# What happens to the LSDA exchange energy of a 1s electron when the orbital is allowed to relax?

## Question

For one spin-up electron with density $n_Z=(Z^3/\pi)e^{-2Zr}$, the local spin density approximation (LSDA) gives an exchange energy of $-0.2680\,Z$ hartree, against the Fock value $-5Z/16$. That is a deficit of 14.2% for every $Z$.

The calculation takes the hydrogenic density as given, though, and I don't see why that density should solve the LSDA Kohn–Sham equation. Where does this assumption enter, what is the first correction without it, and how large is that correction for a shallow P donor in Si in effective-mass units?

## Answer

The hydrogenic density is the leading term of an expansion in $1/Z$. The next term adds a constant, $+0.0145$ hartree, to the LSDA exchange energy, and it can be found in closed form.

### Model and units

Take one fully spin-polarised electron in an isotropic parabolic band of mass $m^*$, bound to a point charge of $Z$ elementary charges. Every Coulomb interaction, including the one inside the exchange functional, is divided by a dielectric constant $\epsilon$. Lengths and energies are measured in the effective Bohr radius and effective hartree,

$$a^*=a_0\,\frac{\epsilon}{m^*/m_e},\qquad E_h^*=E_h\,\frac{m^*/m_e}{\epsilon^2}.$$

Correlation is omitted. For a real, normalised envelope function $\phi$ with density $n=\phi^2$, the energy is

$$E=\int\left(\tfrac12|\nabla\phi|^2-\frac{Z}{r}\,n\right)d^3r+U[n]+E_x[n],$$

$$U[n]=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad E_x[n]=-\frac34\left(\frac6\pi\right)^{1/3}\int n^{4/3}\,d^3r .$$

The last expression is Dirac's exchange energy for a polarised uniform gas, applied point by point. The Fock exchange energy of one electron is $-U[n]$, because the exchange integral of an orbital with itself equals its direct integral.

### Where the assumption enters

Your result follows on inserting $n=n_Z$. Since $\int n_Z^{4/3}d^3r=27Z/(64\pi^{1/3})$,

$$E_x[n_Z]=-cZ,\qquad c=\frac{81}{256}\left(\frac{6}{\pi^2}\right)^{1/3}=0.2680.$$

The Hartree potential of $n_Z$ is $Zv_H(s)$, where $s=Zr$ and

$$v_H(s)=\frac1s-\left(1+\frac1s\right)e^{-2s}.$$

Half its average over $n_Z$ gives $U[n_Z]=5Z/16$. The ratio of LSDA to Fock exchange is therefore $R_0=16c/5=0.8577$.

That insertion is the assumption. With Fock exchange, the last two terms of $E$ cancel and $n_Z$ is the minimising density. With LSDA exchange, a remainder $G=U+E_x$ survives and acts on the orbital.

To measure its strength, write $\phi(r)=Z^{3/2}\psi(s)$. The kinetic and attraction terms scale as $Z^2$, whereas $U$ and $E_x$ scale as $Z$. Hence

$$E=Z^2\left(h[\psi]+\lambda\,G[\psi^2]\right),\qquad \lambda=\frac1Z,$$

where $h$ is the expectation value of $-\tfrac12\nabla_s^2-1/s$. Varying $\psi$ at fixed norm gives the Kohn–Sham equation with scaled eigenvalue $\eta$,

$$\left(-\tfrac12\nabla_s^2-\frac1s+\lambda w\right)\psi=\eta\,\psi ,$$

in which $w$ is the functional derivative of $G$ with respect to the density. For the hydrogenic orbital $\psi_0=e^{-s}/\sqrt\pi$,

$$w=v_H+v_x,\qquad v_x(s)=-\left(\frac{6\psi_0^2}{\pi}\right)^{1/3}=-\left(\frac{6}{\pi^2}\right)^{1/3}e^{-2s/3}.$$

For $\psi_0$ to solve the equation, $w$ would have to be constant. It is not: $v_x$ decays exponentially, so $w$ falls off as $1/s$. **Using $n_Z$ amounts to setting $\lambda=0$ in the equation for the orbital.**

### The first-order change of the orbital

Expand in powers of $\lambda$ and keep the first order, $\psi=\psi_0\,[1+\lambda f(s)]$. The potential already carries a factor $\lambda$, so at this order it is evaluated with $\psi_0$.

Let $\langle\cdots\rangle$ denote an average over the radial distribution $P(s)=4s^2e^{-2s}$, and let a prime denote $d/ds$. Normalisation requires $\langle f\rangle=0$, and the eigenvalue shifts by $\lambda\langle w\rangle$. The terms of order $\lambda$ then give

$$(Pf')'=2P\,(w-\langle w\rangle).$$

For a radial function $u$, define

$$Q_u(s)=\int_0^s P(t)\,[u(t)-\langle u\rangle]\,dt ,$$

which vanishes at both $s=0$ and $s=\infty$. The solution regular at the origin obeys $Pf'=2Q_w$.

The distribution changes by $2\lambda Pf$, so the average of $u$ changes by $\lambda\chi(u,w)$. One integration by parts gives

$$\chi(u,w)=2\int_0^\infty Q_u'\,f\,ds=-4\int_0^\infty\frac{Q_uQ_w}{P}\,ds .$$

This form is symmetric and linear in each argument. Because $v_x$ and $v_H$ are the functional derivatives of $E_x$ and $U$, the first-order changes of those two scaled energies are $\lambda\chi(v_x,w)$ and $\lambda\chi(v_H,w)$.

### Doing the integrals

Use the subscripts $H$ and $x$ for $v_H$ and $v_x$. With $\langle v_H\rangle=5/8$ and $\langle v_x\rangle=-4c/3$, one finds $Q_w=Q_H+Q_x$, where

$$Q_H=e^{-2s}\left(-\frac38-\frac{3s}{4}+\frac{5s^2}{4}\right)+e^{-4s}\left(\frac38+\frac{3s}{2}+s^2\right),$$

$$Q_x=-\frac{4c}{3}\left[e^{-2s}\left(1+2s+2s^2\right)-e^{-8s/3}\left(1+\frac{8s}{3}+\frac{32s^2}{9}\right)\right].$$

Each integrand is a sum of pieces of the form $e^{-ks}\sum_{j=0}^4 b_js^{j-2}$. Their divergences at the origin cancel in the sum, since each $Q$ starts at order $s^3$. With a common lower cutoff taken to zero, each piece contributes

$$b_0\,k(\ln k-1)-b_1\ln k+\sum_{j=2}^4 b_j\frac{(j-2)!}{k^{\,j-1}} .$$

Collecting the pieces gives

$$\chi_{HH}=-\frac{13}{432}-\frac{9}{32}\ln\frac43=-0.11100,$$

$$\chi_{xH}=\frac{4c}{3}\left(\frac{3971}{10976}-\frac34\ln\frac87\right)=0.09351,$$

$$\chi_{xx}=-\frac{16c^2}{9}\left(\frac{367}{750}+2\ln\frac{16}{15}\right)=-0.07899.$$

### The corrected energies

Restoring the overall factor $Z$ cancels the factor $\lambda$, so both corrections are independent of $Z$:

$$\boxed{E_x=-cZ+\Delta_x+O(1/Z),\qquad \Delta_x=\chi_{xH}+\chi_{xx}=+0.0145}$$

$$U=\frac{5Z}{16}+\Delta_U+O(1/Z),\qquad \Delta_U=\chi_{HH}+\chi_{xH}=-0.0175.$$

Both energies shrink in magnitude, and the orbital expands. For $u=s$ one has $Q_u=-sP/2$, so $\chi(s,w)=2\int_0^\infty sQ_w\,ds=9/16-7c/4=0.0934$. To this order the mean radius is

$$\bar r=\frac{3}{2Z}+\frac{1}{Z^2}\left(\frac{9}{16}-\frac{7c}{4}\right).$$

For the total energy, stationarity with respect to $\psi$ gives $d(E/Z^2)/d\lambda=G$. To first order, $G=5/16-c+\lambda(\Delta_x+\Delta_U)$. Integrating from $\lambda=0$, where $E/Z^2=-1/2$, yields

$$E=-\frac{Z^2}{2}+\left(\frac5{16}-c\right)Z+\frac{\Delta_x+\Delta_U}{2}+O(1/Z).$$

The deficit now depends on the reference. Against the Fock exchange of the hydrogenic orbital it is, to first order,

$$1-\frac{|E_x|}{5Z/16}=1-R_0+\frac{16\Delta_x}{5Z}=0.1423+\frac{0.0465}{Z}.$$

Against the Fock exchange of the relaxed orbital itself it is

$$1-\frac{|E_x|}{U}=1-R_0+\frac{R_0}{Z}\left(\frac{\Delta_x}{c}+\frac{16\Delta_U}{5}\right)=0.1423-\frac{0.0016}{Z}.$$

A uniform dilation multiplies $E_x$ and $U$ by the same factor and drops out of their ratio. The small coefficient in the second formula therefore measures the change in the shape of the density.

The charge $Z$ is the only parameter in the two deficits, which are plotted against it to first order in $1/Z$. Measured against $-5Z/16$, the deficit is 18.9% at $Z=1$ and falls slowly toward the hydrogenic value of 14.2%. Measured against the Fock exchange of the relaxed orbital, it lies below that value by at most 0.16 percentage points over the whole range.

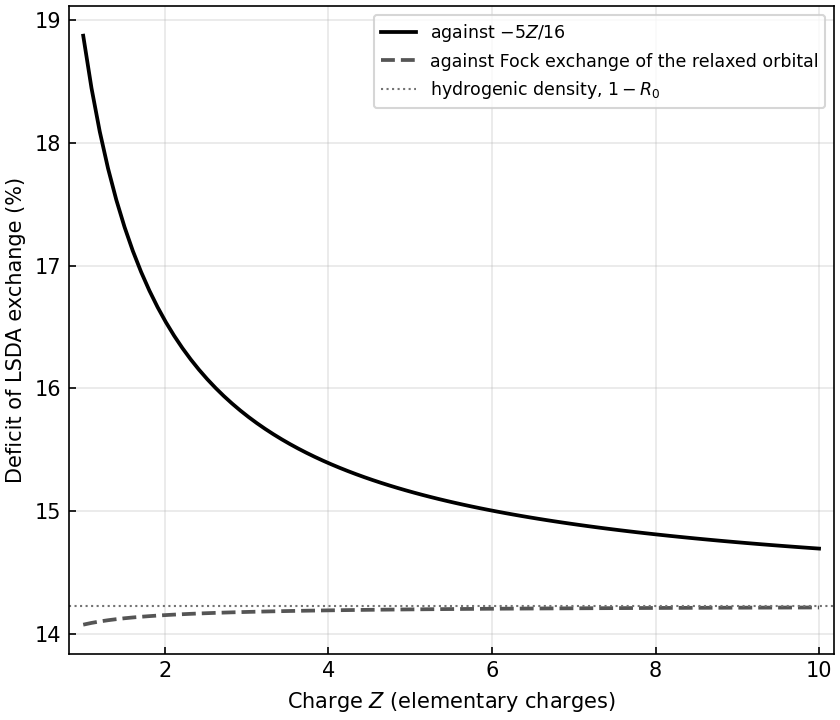

### Size for the donor

Model the P donor by $Z=1$, with the static dielectric constant of Si, $\epsilon=11.7$ (compiled value at 300 K, Ioffe Institute), and an assumed mass $m^*=0.3\,m_e$. Then $a^*=2.06$ nm and $E_h^*=59.6$ meV. The following values belong to this model, with each series cut after its first correction.

| Quantity | With the hydrogenic density | First correction | Change in magnitude |
|---|---|---|---|
| LSDA exchange $E_x$ | -15.98 meV | +0.87 meV | -5.4% |
| Fock exchange $-U$ | -18.64 meV | +1.04 meV | -5.6% |
| Total energy $E$ | -27.17 meV | -0.09 meV | +0.3% |
| Mean radius $\bar r$ | 3.10 nm | +0.19 nm | +6.2% |

The percentages are independent of $m^*$ and $\epsilon$, which cancel from the ratios. The total energy moves about a tenth as far as the exchange energy, because $\Delta_x$ and $\Delta_U$ have opposite signs and enter it as half their sum.

For this donor, relaxation weakens the LSDA exchange energy by 0.87 meV. It raises your 14.2% deficit to **18.9%** when the reference stays at $-5Z/16$, and leaves it at **14.1%** when LSDA and Fock exchange are both evaluated with the relaxed orbital.